\section*{The second-order formula and its premises}

The mean vector of a librating bond is shorter than the bond, and the libration correction restores the length from the second moments of the rotation. In these notes I examine the assumption that the rotation is small enough for its expansion to stop at second order. I locate the steps that use it, carry the next order, and evaluate the result for a model of the Si--O bond in quartz near the $\alpha$--$\beta$ transition.

I keep three premises throughout. First, the two atoms belong to a rigid body, so the vector joining them has a fixed length $d$. In the reference orientation this vector is $\mathbf r=d\,\mathbf n$, with $|\mathbf n|=1$. Second, the position that diffraction assigns to an atom is the centroid of its distribution over time and over unit cells. Third, the orientation is described by a rotation vector $\boldsymbol\phi$, a right-handed rotation of the body through $\theta=|\boldsymbol\phi|$ radians, and $\boldsymbol\phi$ and $-\boldsymbol\phi$ are equally probable. To count orders I scale $\boldsymbol\phi$ by a factor $\epsilon$ at a fixed shape of its distribution, whose moments I take to be finite.

Let $K$ be the matrix with $K\mathbf v=\boldsymbol\phi\times\mathbf v$. It satisfies $K^2=\boldsymbol\phi\boldsymbol\phi^{T}-\theta^2\mathbf 1$ and $K^3=-\theta^2K$, so the exponential series sums to Rodrigues' formula,
\begin{equation}
R=e^{K}=\mathbf 1+\frac{\sin\theta}{\theta}\,K+\frac{1-\cos\theta}{\theta^2}\,K^2 .
\end{equation}
The term in $K$ is odd in $\boldsymbol\phi$ and averages to zero by the third premise, which leaves
\begin{equation}
\langle R\rangle=\mathbf 1-\left\langle\frac{1-\cos\theta}{\theta^2}\left(\theta^2\mathbf 1-\boldsymbol\phi\boldsymbol\phi^{T}\right)\right\rangle .
\label{eq:mean}
\end{equation}
A translation of the body cancels in the difference of two centroids. The observed length $d_{\rm obs}$ and the observed unit direction $\mathbf m$ are therefore defined by
\begin{equation}
d_{\rm obs}\,\mathbf m=\langle R\rangle\,\mathbf r .
\label{eq:obs}
\end{equation}
So far I have assumed nothing about the size of the angles.

I now replace $(1-\cos\theta)/\theta^2$ by $1/2$ and introduce the libration tensor $L=\langle\boldsymbol\phi\boldsymbol\phi^{T}\rangle$, which is of order $\epsilon^2$. This gives
\begin{equation}
\langle R\rangle\,\mathbf r=\mathbf r-\tfrac12\left[(\operatorname{tr}L)\,\mathbf r-L\mathbf r\right]+O(\epsilon^4).
\end{equation}
Projecting on $\mathbf n$ and solving for $d$, I obtain the second-order formula
\begin{equation}
d=d_{\rm obs}\left[1+\tfrac12a+O(\epsilon^4)\right],\qquad a=\operatorname{tr}L-\mathbf n\cdot L\mathbf n .
\label{eq:second}
\end{equation}
The quantity $a=\langle|\boldsymbol\phi\times\mathbf n|^2\rangle$ is the mean square of the part of the rotation vector perpendicular to the bond.

\section*{Where the small angle enters}

Four steps between the definition \eqref{eq:obs} and the use of \eqref{eq:second} rest on the assumption. I truncated the cosine. I replaced the length of the mean vector by its projection on $\mathbf n$. I inverted $1-a/2$ as $1+a/2$. Finally, to apply the formula to an observed structure I evaluate $a$ along $\mathbf m$ instead of $\mathbf n$. Each step discards a term of order $\epsilon^4$, so the first correction has to collect all four.

The assumption enters once more if $L$ is inferred from atomic displacement tensors through a relation linear in $\boldsymbol\phi$. I treat that case in the last section. Until then $L$ means the second moment of the rotation vector.

\section*{The fourth-order term}

With $(1-\cos\theta)/\theta^2=1/2-\theta^2/24+O(\theta^4)$, equation \eqref{eq:mean} becomes
\begin{equation}
\langle R\rangle=\mathbf 1-\tfrac12\left[(\operatorname{tr}L)\mathbf 1-L\right]+\tfrac1{24}\left[(\operatorname{tr}M)\mathbf 1-M\right]+O(\epsilon^6),
\end{equation}
where $M=\langle\theta^2\boldsymbol\phi\boldsymbol\phi^{T}\rangle$ is a tensor of fourth moments. I define
\begin{equation}
b=\operatorname{tr}M-\mathbf n\cdot M\mathbf n,\qquad
\mathbf s=L\mathbf n-(\mathbf n\cdot L\mathbf n)\,\mathbf n .
\end{equation}
The vector $\mathbf s$ is perpendicular to the bond, its square is $s^2=|L\mathbf n|^2-(\mathbf n\cdot L\mathbf n)^2$, and it vanishes when the bond lies along a principal axis of $L$.

The component of $\langle R\rangle\mathbf n$ along $\mathbf n$ is $1-a/2+b/24+O(\epsilon^6)$, and its transverse part is $\mathbf s/2+O(\epsilon^4)$. To the order kept, the transverse part adds half its square to the length:
\begin{equation}
\frac{d_{\rm obs}}{d}=1-\frac a2+\frac b{24}+\frac{s^2}{8}+O(\epsilon^6).
\end{equation}
Taking the reciprocal, I find
\begin{equation}
\frac{d}{d_{\rm obs}}=1+\frac a2+\frac{a^2}{4}-\frac b{24}-\frac{s^2}{8}+O(\epsilon^6).
\label{eq:inverse}
\end{equation}

The transverse part also turns the mean vector, so that $\mathbf m=\mathbf n+\mathbf s/2+O(\epsilon^4)$. Since $\mathbf s\cdot L\mathbf n=s^2$, the value of $a$ along the observed direction is
\begin{equation}
a_m=\operatorname{tr}L-\mathbf m\cdot L\mathbf m=a-s^2+O(\epsilon^6).
\end{equation}
Substituting $a=a_m+s^2$ in the second-order term of \eqref{eq:inverse} gives the corrected formula,
\begin{equation}
d=d_{\rm obs}\left[1+\frac{a_m}{2}+\delta+O(\epsilon^6)\right],\qquad
\delta=\frac{a^2}{4}-\frac b{24}+\frac{3s^2}{8}.
\label{eq:fourth}
\end{equation}
I can trace each part of $\delta$ to one of the four steps. The cosine gives $-b/24$, the length of the mean vector $-s^2/8$, the inversion $a^2/4$, and the change of direction $s^2/2$. Within $\delta$ I may use either $\mathbf n$ or $\mathbf m$, because the difference is of order $\epsilon^6$.

\section*{Dependence on the shape of the distribution}

The tensor $L$ does not determine $b$. For a variable of zero mean, the fourth moments split into products of second moments and a fourth cumulant $\kappa_{ijkl}$:
\begin{equation}
\langle\phi_i\phi_j\phi_k\phi_l\rangle=L_{ij}L_{kl}+L_{ik}L_{jl}+L_{il}L_{jk}+\kappa_{ijkl}.
\end{equation}
Contracting one pair of indices and writing $C_{ij}=\sum_k\kappa_{ijkk}$, I get $M=(\operatorname{tr}L)L+2L^2+C$, and hence
\begin{equation}
b=a\operatorname{tr}L+2\left[\operatorname{tr}(L^2)-|L\mathbf n|^2\right]+\operatorname{tr}C-\mathbf n\cdot C\mathbf n .
\label{eq:b}
\end{equation}
For a Gaussian distribution $C=0$, and $\delta$ follows from $L$ and the bond direction. For other distributions the cumulant is a further input.

An isotropic Gaussian with $L=\lambda\mathbf 1$ gives me a check in closed form. Averaging \eqref{eq:mean} over the directions of $\boldsymbol\phi$ gives $\langle R\rangle=\frac13(1+2\langle\cos\theta\rangle)\mathbf 1$. The radial integral, with weight proportional to $\theta^2e^{-\theta^2/2\lambda}$, gives $\langle\cos\theta\rangle=(1-\lambda)e^{-\lambda/2}$. Therefore
\begin{equation}
\frac{d}{d_{\rm obs}}=\frac{3}{1+2(1-\lambda)e^{-\lambda/2}}=1+\lambda+\frac{7}{12}\lambda^2+O(\lambda^3).
\label{eq:iso}
\end{equation}
The general formulas give $a=2\lambda$, $s=0$ and $b=10\lambda^2$ for this case. Then $\delta=\lambda^2-5\lambda^2/12=7\lambda^2/12$, in agreement with \eqref{eq:iso}.

\section*{A model tetrahedron on either side of the transition}

I represent the Si--O bonds of quartz by a rigid regular SiO$_4$ tetrahedron that rotates about its silicon atom. Let $\mathbf e$ be a unit vector along one of its twofold axes, so that $(\mathbf e\cdot\mathbf n)^2=1/3$ for all four bonds. I take the rotation vector to be
\begin{equation}
\boldsymbol\phi=\mathbf g+t\,\mathbf e .
\end{equation}
Here $\mathbf g$ is an isotropic Gaussian vector of zero mean with variance $\lambda$ per component. The tilt $t$ is independent of $\mathbf g$ and symmetrically distributed, with variance $q$ and fourth cumulant $\kappa=\langle t^4\rangle-3q^2$. Cumulants of independent variables add, so $L=\lambda\mathbf 1+q\,\mathbf e\mathbf e^{T}$ and $C=\kappa\,\mathbf e\mathbf e^{T}$. The definitions of $a$ and $\mathbf s$, together with \eqref{eq:b}, give
\begin{equation}
a=2\lambda+\frac{2q}{3},\qquad s^2=\frac{2q^2}{9},\qquad
b=10\lambda^2+\frac{20}{3}\lambda q+2q^2+\frac{2\kappa}{3}.
\end{equation}
Inserting these in \eqref{eq:fourth}, I obtain
\begin{equation}
\delta=\frac{7}{12}\lambda^2+\frac{7}{18}\lambda q+\frac{q^2}{9}-\frac{\kappa}{36}.
\label{eq:model}
\end{equation}

I model the transition by three states with the same $d$ and the same $\lambda$. In the $\alpha$-like state any tilt is static and is absorbed in the reference orientation, so $q=\kappa=0$. In the Gaussian $\beta$-like state the tilt fluctuates about zero with $q=\theta_0^2$ and $\kappa=0$. In the two-site $\beta$-like state it takes the values $\pm\theta_0$ with equal probability, so $q=\theta_0^2$ and $\kappa=-2\theta_0^4$. The two $\beta$-like states have the same tensor $L$.

Equation \eqref{eq:model} makes $\delta$ positive in all three states, so at this order the second-order formula leaves the bond too short. Moreover, $\langle t^4\rangle\ge\langle t^2\rangle^2$ implies $\kappa\ge-2q^2$, with equality for the two-site distribution. That state therefore has the largest $\delta$ among all symmetric tilt distributions with the given $\lambda$ and $q$.

To test the truncated series I also evaluate \eqref{eq:mean} without expanding it. The distribution is axially symmetric about $\mathbf e$, so $\langle R\rangle$ has one eigenvalue along $\mathbf e$ and a double one across it. With $\mu=\mathbf e\cdot\boldsymbol\phi/\theta$ they are
\begin{equation}
R_\parallel=1-\left\langle(1-\cos\theta)(1-\mu^2)\right\rangle,\qquad
R_\perp=1-\tfrac12\left\langle(1-\cos\theta)(1+\mu^2)\right\rangle .
\end{equation}
The observed length and the value of $a$ along the observed direction follow as
\begin{equation}
d_{\rm obs}=d\,\sqrt{\frac{R_\parallel^2+2R_\perp^2}{3}},\qquad
a_m=2\lambda+\frac{2qR_\perp^2}{R_\parallel^2+2R_\perp^2}.
\label{eq:full}
\end{equation}
I take the averages by quadrature for the $\beta$-like states and from \eqref{eq:iso} for the $\alpha$-like state. The length that the second-order formula misses is then
\begin{equation}
\Delta=d-d_{\rm obs}\left(1+\tfrac12a_m\right),
\end{equation}
for which \eqref{eq:fourth} predicts the leading value $d_{\rm obs}\,\delta$.

\section*{Size of the correction}

I assume a bond length $d=160$~pm, an isotropic amplitude $\sqrt\lambda=0.1$~rad (5.7 degrees) and a tilt amplitude $\theta_0=0.2$~rad (11 degrees). These three values and the three distributions are assumptions, so the numbers below belong to the model and are not measured properties of quartz. All entries of the table are in pm.

\begin{center}
\begin{tabular}{lcccc}
\hline
State & $d_{\rm obs}$ & $d_{\rm obs}\,a_m/2$ & $d_{\rm obs}\,\delta$ & $\Delta$ \\
\hline
$\alpha$-like & 158.41 & 1.58 & 0.00924 & 0.00928 \\
$\beta$-like, Gaussian & 156.32 & 3.62 & 0.0612 & 0.0615 \\
$\beta$-like, two-site & 156.31 & 3.62 & 0.0751 & 0.0759 \\
\hline
\end{tabular}
\end{center}

The last two columns agree to within 2 per cent in each state, so at these amplitudes the fourth-order term accounts for the missing length to that accuracy. Relative to the second-order correction, it amounts to 0.58 per cent in the $\alpha$-like state, 1.7 per cent in the Gaussian state and 2.1 per cent in the two-site state. Since $\delta$ scales as $\epsilon^4$ and $a$ as $\epsilon^2$, these fractions grow at leading order as the square of the angular amplitude.

The two $\beta$-like states differ in $\delta$ by $\theta_0^4/18$, which corresponds to a length $d\,\theta_0^4/18$ of 0.014 pm. A correction built from $L$ and the observed bond vector cannot supply this difference, because it arises from the fourth cumulant.

The model also shows how much of an apparent change of bond length survives the correction. On passing from the $\alpha$-like to the two-site state, $d_{\rm obs}$ falls by 2.10 pm although $d$ is fixed. After the second-order correction has been applied on both sides, a spurious contraction of 0.067 pm remains. Including $\delta$ reduces its magnitude to 8 × 10⁻⁴ pm.

\section*{When the libration tensor comes from displacement tensors}

Let $W$ be the covariance matrix of the instantaneous bond vector $R\mathbf r$. I add the premise that the translation of the silicon atom is uncorrelated with the rotation. The displacement tensors, defined as the covariances of the atomic positions, then satisfy $W=U_{\rm O}-U_{\rm Si}$.

In the small-angle description the fluctuation of the bond vector is $\boldsymbol\phi\times d_{\rm obs}\mathbf m$, which gives $\operatorname{tr}W=d_{\rm obs}^2(\operatorname{tr}L-\mathbf m\cdot L\mathbf m)$. If I choose an effective libration tensor so that this relation reproduces the actual $\operatorname{tr}W$, the number that enters the second-order formula is
\begin{equation}
a_U=\frac{\operatorname{tr}W}{d_{\rm obs}^2}
\end{equation}
in place of $a_m$. The mean square of a vector equals the square of its mean plus the trace of its covariance, and rigidity fixes $|R\mathbf r|=d$. Hence $d^2=d_{\rm obs}^2+\operatorname{tr}W$ for any distribution of rotations, and
\begin{equation}
d=d_{\rm obs}\sqrt{1+a_U}=d_{\rm obs}\left[1+\frac{a_U}{2}-\frac{a_U^2}{8}+O(\epsilon^6)\right].
\label{eq:U}
\end{equation}
The first correction is now $-a_U^2/8$. It needs no cumulant, and it is negative: with this input the second-order formula makes the bond too long.

To reconcile the two results I square the bracket in \eqref{eq:fourth} and compare it with $1+a_U$, which gives
\begin{equation}
a_U=a_m+\frac{a^2}{4}+2\delta+O(\epsilon^6).
\end{equation}
The effective tensor thus already contains the fourth moments. In the two-site state $a_m$ is 0.0463 and $a_U$ is 0.0478. The term $d_{\rm obs}\,a_U^2/8$, to be subtracted, is 0.0081 pm in the $\alpha$-like state, 0.044 pm in the Gaussian state and 0.045 pm in the two-site state.

In the model, the sign of the first correction therefore depends on how the libration tensor is defined. For the two-site state I add 0.075 pm to the second-order length if $L$ is the second moment of the rotation vector, and I subtract 0.045 pm if it is chosen to reproduce the trace of $W$. Either change is less than 3 per cent of the second-order correction of 3.62 pm.

The ratio of the first correction to the second-order correction, taken at leading order, is plotted against the tilt amplitude $\theta_0$ at fixed $\sqrt\lambda=0.1$~rad. If $L$ is the second moment of the rotation vector, the ratio is $2\delta/a$ and positive: the Gaussian and two-site curves start from the $\alpha$-like value at $\theta_0=0$ and separate because of the fourth cumulant. If $L$ is chosen to reproduce the trace of $W$, the ratio is $-a/4$, negative and at this order the same for both distributions.

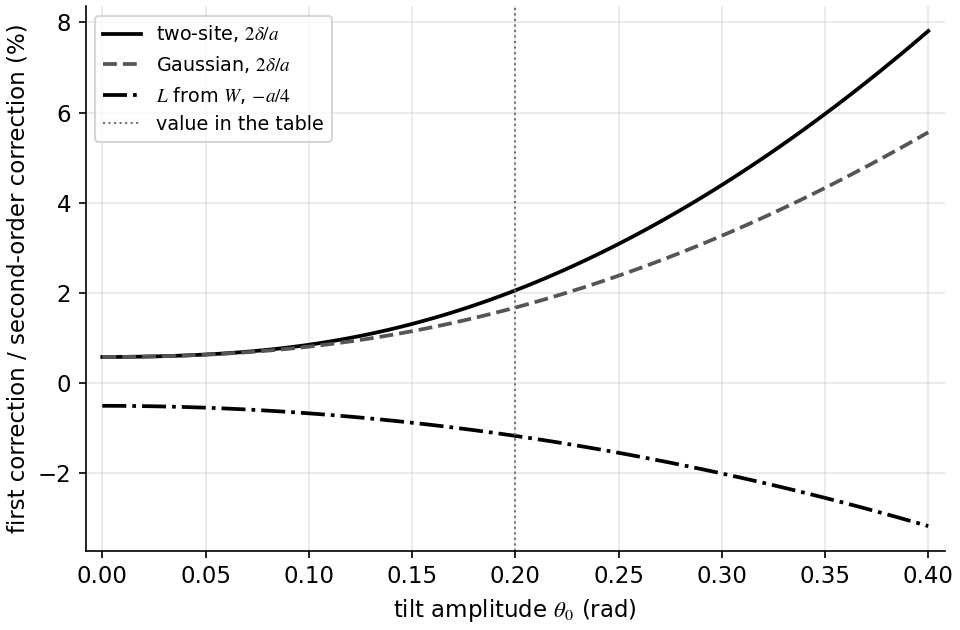

